Appendix: Two-ring model of the depth of focus gained by a centrally obscured pupil

1. Premises and conventions

A point-like contact pinhole lies on the axis of a projection lens without aberrations. The image is formed in a medium of refractive index 1, and the field is treated as a scalar. The pinhole fills the pupil with uniform amplitude. An opaque central disc blocks the pupil from the centre to the relative radius ε, with 0 ≤ ε < 1; the open zone transmits with amplitude 1. The symbols are:

ρ = pupil radius divided by the radius of the rim, so that ε ≤ ρ ≤ 1 in the open zone
NA = numerical aperture on the image side
λ = vacuum wavelength, k = 2π/λ
z = distance from the focal plane, measured in image space
w = 1 − ε² = open fraction of the pupil area

The time factor is exp(−iωt₀), with t₀ the time, so a wave travelling towards positive z carries exp(+ikz). The mask illumination is the same for every ε. The unit of intensity is the focal intensity of the clear pupil, ε = 0.

The obscuration sits in the projection pupil. Tilting the illuminating plane wave changes the field at the point-like pinhole by a constant phase factor. An incoherent sum over illumination directions therefore multiplies the axial intensity by a constant and leaves its dependence on z unchanged.

2. Reduction to one variable

The pupil point ρ sends a plane wave to the image at an angle θ to the axis, with sin θ = NA ρ. Along the axis its phase is kz cos θ. The paraxial premise keeps the first two terms of the expansion in NA²ρ²:

kz cos θ = kz √(1 − NA²ρ²) → kz − kz NA²ρ²/2.

With t = ρ² and κ = π NA²/λ, the second term is −κzt. The area element of the pupil, divided by π and integrated over the azimuth, is 2ρ dρ = dt. The axial field is therefore

U(z) = exp(ikz) ∫ dt exp(−iκzt), with t running from ε² to 1.

The centre of this interval is (1 + ε²)/2 and its length is w. Setting

t = (1 + ε²)/2 + wv/2, with −1 ≤ v ≤ 1,

splits the phase κzt into a part common to all points, κz(1 + ε²)/2, and a part Xv, where

X = κzw/2 = π NA² (1 − ε²) z/(2λ).

The common part drops out of the intensity. What remains is

I(z) = w² |G(X)|², where G(X) is the average of exp(−iXv) over the open zone.

For the continuous pupil v is distributed uniformly between −1 and 1. This distribution does not depend on ε. The obscuration thus enters in two places: through the prefactor w² and through the factor w inside X.

3. The smallest model

Replace the open zone by a few thin rings, each with a fixed v and a fixed share of the total amplitude w.

One ring gives |G| = 1 for every z. Its axial intensity never falls, so it defines no focal range. At least two rings are needed.

Take two rings with equal shares w/2, at v = +a and v = −a. Their mean is zero, as for the continuous pupil. The mean of v² is a² for the rings and 1/3 for the uniform distribution. Equating the two gives a = 1/√3. In the pupil the rings lie at

ρ² = (1 + ε²)/2 ± w/(2√3).

Because 1/√3 < 1, both rings lie inside the open zone. Their fields add to

U₂(z) = exp(ikz) exp[−iκz(1 + ε²)/2] (w/2) [exp(−iX/√3) + exp(+iX/√3)],

and the intensity is

I₂(z) = w² cos²(X/√3).

The peak value is I₂(0) = w² = (1 − ε²)².

Define the focal range D as the full length of the interval around z = 0 in which the intensity is at least a fraction s of its own peak, with 0 < s < 1. The function cos²(X/√3) falls steadily from 1 to 0 as X goes from 0 to √3π/2, so it crosses s once there, at

X₂(s) = √3 arccos(√s).

Solving the definition of X for z and doubling gives

D₂ = 4λ X₂(s)/(π NA² w) = 4√3 λ arccos(√s)/[π NA² (1 − ε²)].

Since X₂(s) does not contain ε, the ratio of the obscured to the clear focal range is 1/(1 − ε²) for every s. The two-ring model thus has both scalings in closed form: the range grows as 1/(1 − ε²) and the peak falls as (1 − ε²)².

4. Numbers for a g-line stepper

The model stepper has NA = 0.35, an obscuration ε = 0.7 and an assumed g-line wavelength of 436 nm. The focal range is taken at s = 0.8. The open area fraction is w = 0.51.

Quantity | clear pupil | obscured pupil
Inner ring, ρ | 0.460 | 0.773
Outer ring, ρ | 0.888 | 0.945
Peak intensity | 1 | 0.260
Two-ring range D₂ (µm) | 3.64 | 7.14

The range grows by the factor 1/w = 1.96, while the peak falls to 0.260 of its clear-pupil value.

A defocus of 3.0 µm shows the two effects separately. Relative to its own peak, the two-ring intensity is 0.521 for the clear pupil and 0.856 for the obscured one. In the common unit the values are 0.521 and 0.223. At this defocus the obscured image has kept more of its peak, yet it is the darker of the two.

5. Comparison with the continuous pupil

For the uniform distribution of v the average is an elementary integral:

G(X) = (1/2) ∫ dv exp(−iXv) = sin X/X, with v running from −1 to 1.

The general statement is therefore

I(z) = (1 − ε²)² (sin X/X)², or I(z)/I(0) = (sin X/X)².

The derivative of sin X/X is (X cos X − sin X)/X². Its numerator vanishes at X = 0 and has the derivative −X sin X, which is negative for 0 < X < π. Hence sin X/X falls steadily from 1 to 0 on this interval and takes the value √s once, at X(s). The focal range is

D = 4λ X(s)/[π NA² (1 − ε²)].

The two models share the prefactor w² and the variable X. They differ in the function of X alone, so the gain 1/(1 − ε²) and the peak factor (1 − ε²)² agree identically. The absolute ranges differ by the ratio X₂(s)/X(s), which is the same for the clear and the obscured pupil:

Level s | X₂(s), two rings | X(s), continuous | X₂(s)/X(s)
0.9 | 0.5573 | 0.5592 | 0.9965
0.8 | 0.8031 | 0.8090 | 0.9926
0.5 | 1.360 | 1.392 | 0.9776

At s = 0.8 the continuous pupil has a range of 3.67 µm when clear and 7.19 µm when obscured. The two-ring ranges are shorter at all three levels of the table.

The clear and the obscured pupil, each as two rings and as a continuous zone, are compared in the plot of axial intensity against z, for NA = 0.35, λ = 436 nm and, in the obscured case, ε = 0.7. The obscured pupil starts from a lower peak but falls more slowly, and in the two-ring model it becomes the brighter of the two beyond z = 4.4 µm. For each pupil the two-ring curve stays close to the continuous one near the focus and drops below it farther out.

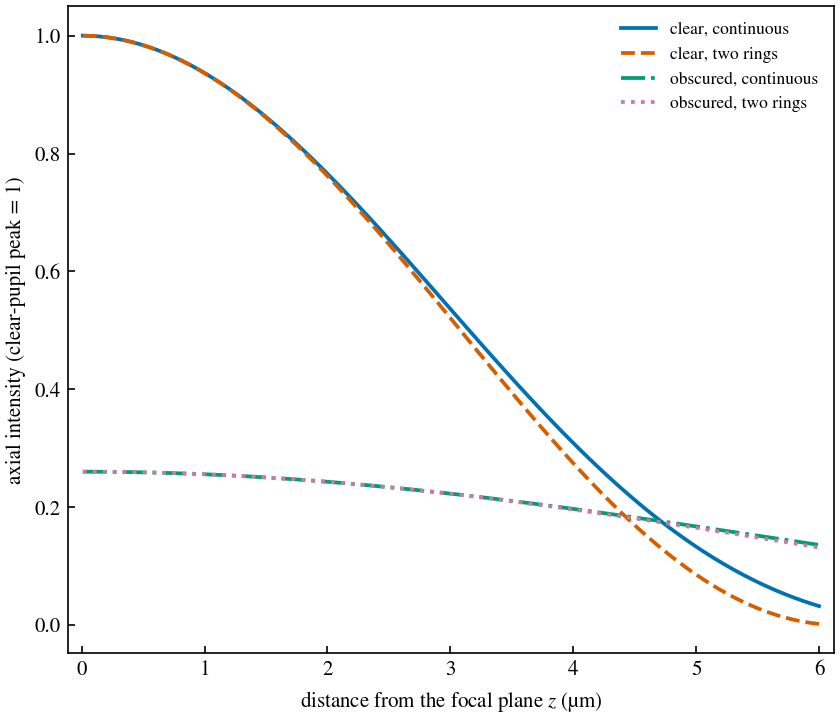

The series about the focus show where the difference begins:

(sin X/X)² = 1 − X²/3 + 2X⁴/45 − …
cos²(X/√3) = 1 − X²/3 + X⁴/27 − …

The quadratic terms agree because the rings were given the mean square of the uniform distribution. The first difference is (2/45 − 1/27)X⁴. It is positive, so close to the focus the continuous pupil holds its intensity longer.

Far from the focus the two functions part. The two-ring intensity first vanishes at X = √3π/2, that of the continuous pupil at X = π. At X = √3π the two rings are in phase again and restore the full peak, while the continuous pupil gives 0.019 of its peak. For the obscured stepper pupil this revival lies at z = 24.2 µm. The continuous pupil has no such revival, since |sin X/X| < 1 for every X other than zero.

6. What the gain requires

The definition of D refers each image to its own peak. Suppose instead that the threshold is fixed at s times the clear-pupil peak and that the mask illumination is unchanged. The obscured intensity never exceeds w² = 0.260, which is below s = 0.8, so the obscured image reaches this threshold nowhere on the axis. The longer range becomes usable at that threshold when the exposure is raised.

Raising the mask illumination by 1/w² = 3.84 restores the clear-pupil peak, and the range at the threshold is then D. For the continuous pupil the transmitted power is proportional to the open area times the illumination, that is, to w × 1/w² = 1/w. At equal peak intensity the obscured pupil therefore sends 1.96 times the clear-pupil power to the image plane.

At fixed mask illumination the scalings combine into

I(0) D² = the same value for every ε,

because I(0) is proportional to w² and D² to 1/w². This relation holds for the two rings and for the continuous pupil alike. Within the stated premises, lengthening the focal range by a factor q through a central obscuration lowers the peak by q², and the required obscuration is ε = √(1 − 1/q). For a doubled range, q = 2, this gives ε = 1/√2 and a peak of 1/4.